We follow one conduction electron through four elastic collisions in a narrow-gap crystal with inversion symmetry, described by the eight-band Kane model. The scattering potential is smooth and acts equally on both spins. The electron's state, however, contains $p$ orbitals coupled to its spin, and these change with its direction of motion. Each deflection therefore turns the spin about the normal to the scattering plane.

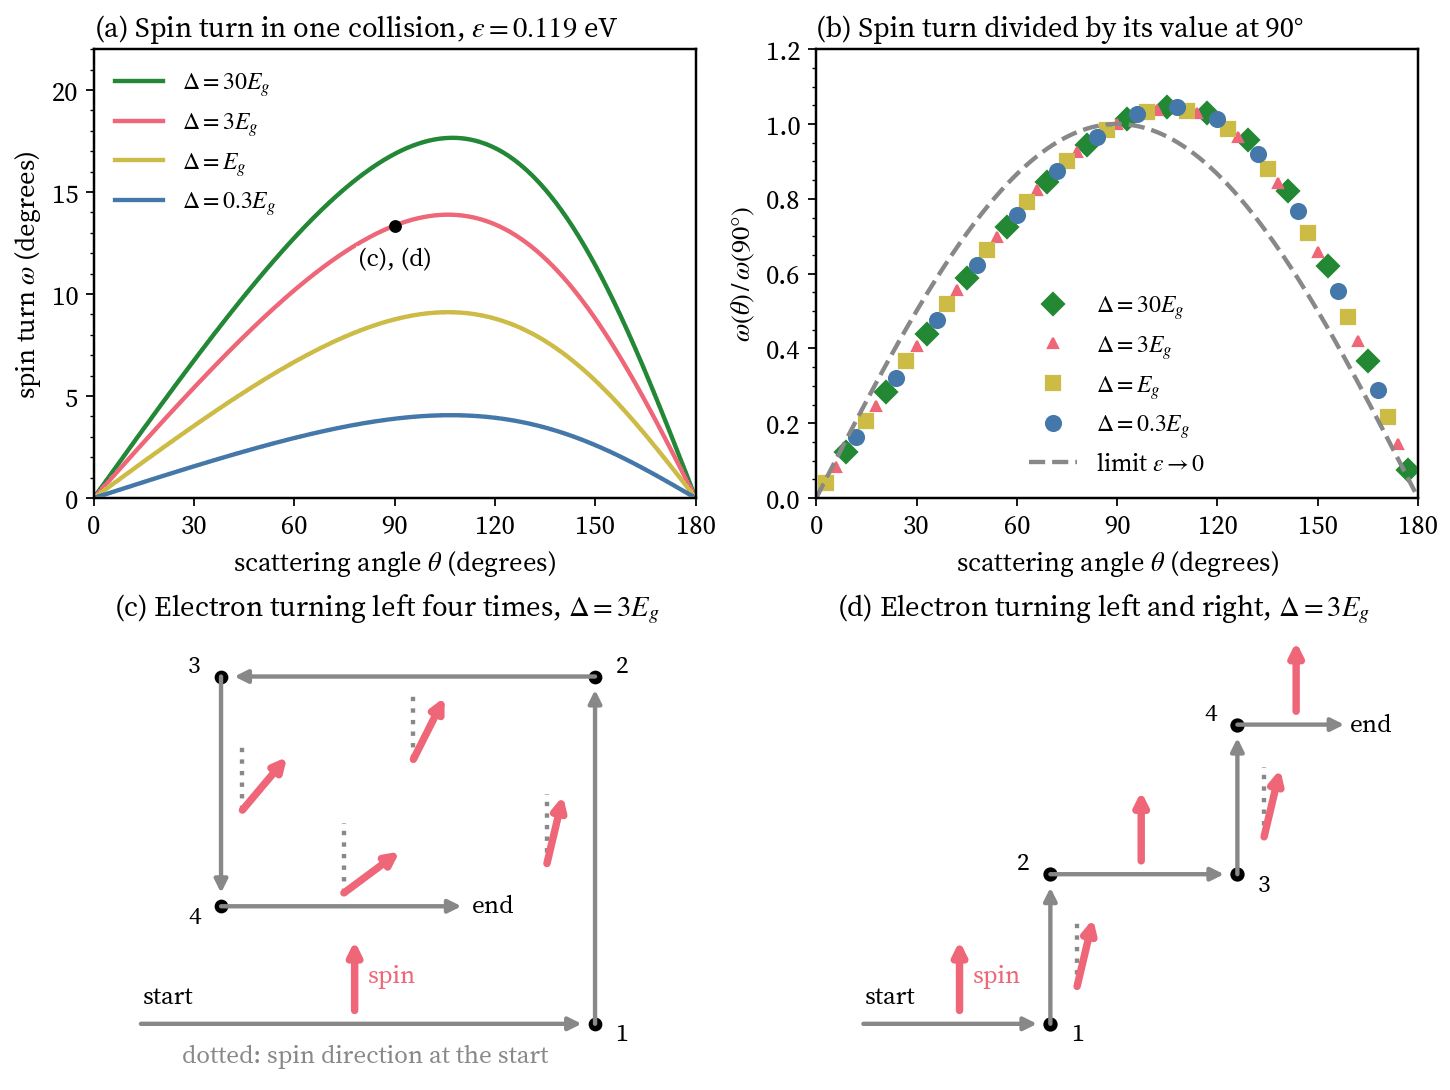

**Figure 1.** Spin rotation by spin-independent scattering. (a) Spin turn $\omega$ against scattering angle $\theta$ for four spin-orbit splittings $\Delta$; gap $E_g=0.27$ eV, electron energy above the band edge $\varepsilon$ (without the free-electron kinetic term). (b) The same turns divided by their values at 90°; dashed, the low-energy limit. (c, d) Two chosen paths with 90° deflections, path lengths schematic. "Spin" means the spin of the state's $s$-orbital part, here lying in the plane of motion.

In Fig. 1c the electron turns left at every collision, while its spin turns clockwise. All rotations share one axis, so they add: four times the height of the black dot in Fig. 1a gives a final tilt of just over 50°. The electron again moves in its initial direction, but its spin does not point in its initial direction. In Fig. 1d left and right turns alternate, and the same final direction of motion comes with an untilted spin. The spin thus depends on the sequence of deflections, not only on the first and last directions.

The leg from 2 to 3 in Fig. 1c shows this after only two collisions. The electron has reversed its motion and its spin is tilted, whereas a single collision with $\theta=180°$ would leave the spin unturned (Fig. 1a, right edge).

Three left turns of 120° would also restore the direction of motion. The symbols in Fig. 1b lie close to 1 at 120° for every splitting, so this triangular route gives about $3/4$ of the square route's tilt, whichever of the four $\Delta$ is chosen.